Appendix: Stored free energy of quenched vacancies in gold

Premises and conventions

Gold is modelled as an fcc crystal with single vacancies and nearest-neighbour vacancy pairs; larger clusters are left out. Their numbers per atom, c₁ and c₂, are small. The crystal is in equilibrium at T_f = 1200 K, is quenched, and is held at T = 300 K and constant pressure. The total n = c₁ + 2c₂ is frozen during the quench, while pairs form and break fast enough to stay in equilibrium with single vacancies at the current temperature.

The model parameters are assumed: formation enthalpy H₁ = 1 eV and non-configurational formation entropy S₁ = 1 k for a single vacancy, and binding enthalpy B = 0.3 eV for a pair. Thus H₂ = 2H₁ − B, and S₂ = 2S₁ is assumed as well. All are independent of temperature. A pair is assumed to have twice the formation volume v₁ of a single vacancy.

Each site of an fcc lattice has 12 nearest neighbours, which gives ω₂ = 6 pair positions per site; ω₁ = 1. Relative to the vacancy-free crystal at the same temperature, the quantities per atom are

g = Σ cᵢ [Hᵢ − TSᵢ + kT(ln(cᵢ/ωᵢ) − 1)]
h = H₁c₁ + H₂c₂ = H₁n − Bc₂
v = v₁n.

The chemical potentials are μᵢ = ∂g/∂cᵢ = Hᵢ − TSᵢ + kT ln(cᵢ/ωᵢ). Full equilibrium means μ₁ = μ₂ = 0, hence cᵢ,eq(T) = ωᵢ exp(Sᵢ/k − Hᵢ/kT).

Wrong attempt: the result of this section is false

(a) The excess volume v = v₁n is compared with the equilibrium curve v₁n_eq(T). Since n is conserved, the match lies at the fictive temperature T_V = T_f = 1200 K.

(b) The frozen state has this fictive temperature, so its enthalpy is h = h_eq(T_V), and c₁ and c₂ have their equilibrium values at T_f.

(c) Inserting these values into the chemical potentials gives μᵢ = Hᵢ(1 − T/T_f), so that μ₁ = 0.750 eV.

(d) The excess enthalpy is h = 0.177 meV per atom. The Gibbs energy above full equilibrium at T is

Δg = h(1 − T/T_f) − kT[c₁ + c₂ − c₁,eq(T) − c₂,eq(T)] = 0.128 meV per atom.

The symptom

Pairing has the affinity 2μ₁ − μ₂. With the potentials of step (c) it equals

(2H₁ − H₂)(1 − T/T_f) = B(1 − T/T_f) = 0.225 eV.

The premises require zero, because pairs and single vacancies are in equilibrium at T. The attempt contradicts its own premises.

The faulty line

The fault is in step (b). Volume depends on n alone, whereas enthalpy also depends on c₂. A volume reading therefore fixes n and leaves the enthalpy open. Without pairs, h = H₁n and v = v₁n, and one fictive temperature would serve for both.

Mended derivation

1. Composition. Setting μ₂ = 2μ₁ gives c₂ = Kc₁² with K = 6 exp(B/kT). Conservation of n then requires c₁ + 2Kc₁² = n, whose positive root is

c₁ = 2n/[1 + √(1 + 8Kn)].

At T_f the single vacancies number 1.72 × 10⁻⁴ and the pairs 3.21 × 10⁻⁶ per atom. At T the numbers are 1.13 × 10⁻⁵ and 8.34 × 10⁻⁵.

2. Affinity. Along pairing equilibrium, dg = μ₁dc₁ + μ₂dc₂ = μ₁dn at fixed T. For a frozen variable z the affinity is A = −(∂G/∂z) at fixed T and p; here z = n, G is taken per atom, and A = −μ₁. Let H_z be the derivative of enthalpy with respect to z at fixed T and p. The Gibbs–Helmholtz relation gives ∂(A/T)/∂T = H_z/T² at fixed z. Since A = 0 at T_f,

A(T) = −T ∫ (H_z/T′²) dT′, from T′ = T to T′ = T_f.

If H_z does not depend on temperature, this becomes

A = H_z(T − T_f)/T_f.

For vacancies without pairs it gives μ₁ = H₁(1 − T/T_f). With pairs,

H_n = H₁ − (B/2)[1 − 1/√(1 + 8Kn)],

which varies with temperature through K. The integral then agrees with the direct expression

μ₁ = H₁ − TS₁ + kT ln c₁ = 0.680 eV.

3. Direction. At constant T and p, with no work other than that against the pressure, the second law gives the entropy production −dG/T = A dz/T ≥ 0. Here A is negative, so n can only fall.

4. Stored Gibbs energy. Because μ₂ = 2μ₁, the sum c₁μ₁ + c₂μ₂ equals nμ₁. Subtracting the equilibrium value g_eq = −kT(c₁,eq + c₂,eq) from g gives

Δg = nμ₁ − kT[c₁ + c₂ − c₁,eq(T) − c₂,eq(T)] = 0.119 meV per atom.

5. Shallow quench. For small T_f − T, expansion about equilibrium at T gives A = −G_zz δz and Δg = A²/(2G_zz), where δz = z − z_eq(T) and G_zz = ∂²G/∂z². Differentiating G_z(T, z_eq) = 0 along the equilibrium curve gives dz_eq/dT = H_z/(TG_zz). The variable z therefore contributes ΔC_p = H_z²/(TG_zz) to the equilibrium heat capacity. To leading order,

Δg = ΔC_p(T_f − T)²/(2T_f)
Δh = ΔC_p(T_f − T),

where Δh is the enthalpy above equilibrium at T. Their ratio Δg/Δh = (T_f − T)/(2T_f) vanishes as T approaches T_f.

For the vacancy model G_nn = kT/(c₁ + 4c₂). With ΔC_p taken at T_f, the quadratic formula extrapolated to 300 K would give 4.1 times the stored Gibbs energy of 0.119 meV per atom. The deep quench therefore needs the full expression.

Size of the error

In this model of gold quenched from 1200 K and held at 300 K, the single fictive temperature has these effects:

• Excess enthalpy: 0.177 instead of 0.153 meV per atom, too large by 15.7 %. The difference is B[c₂(T) − c₂(T_f)], the heat released by pairing.

• Chemical potential of a single vacancy: 0.750 instead of 0.680 eV, too large by 10.4 %. The difference is kT ln[c₁(T_f)/c₁(T)].

• Stored Gibbs energy: 0.128 instead of 0.119 meV per atom, too large by 8.22 %.

The fictive temperatures show the same split. Volume gives 1200 K, but solving h_eq(T_H) = h gives T_H = 1183 K for the enthalpy. The single-vacancy number matches equilibrium at T₁ = T/(1 − μ₁/H₁) = 936.3 K, and the pair number at T₂ = T/(1 − μ₂/H₂) = 1496 K. The pairs thus correspond to a temperature above that of the quench, and the single vacancies to one below it.

The fictive temperatures read from volume, enthalpy, single-vacancy number and pair number are compared in the figure as functions of the holding temperature T, for a quench from T_f = 1200 K with H₁ = 1 eV, S₁ = 1 k and B = 0.3 eV held fixed. All four coincide at T = T_f and separate as T is lowered. T₂ rises above the volume reading, while T_H falls slightly and T₁ much further below it.

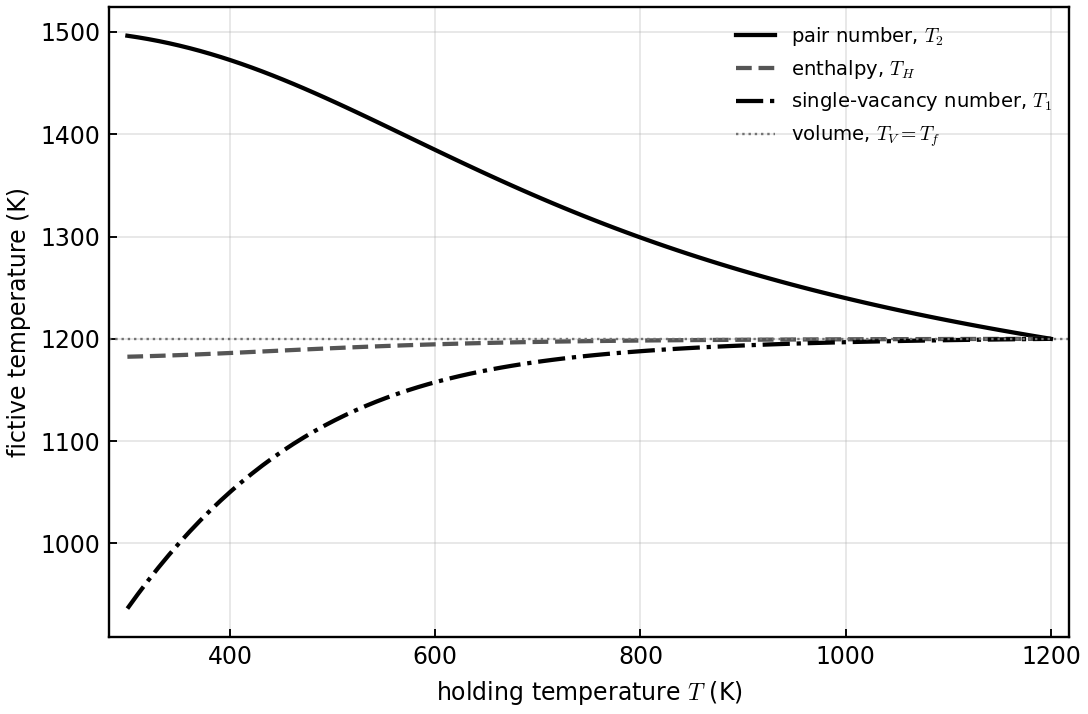

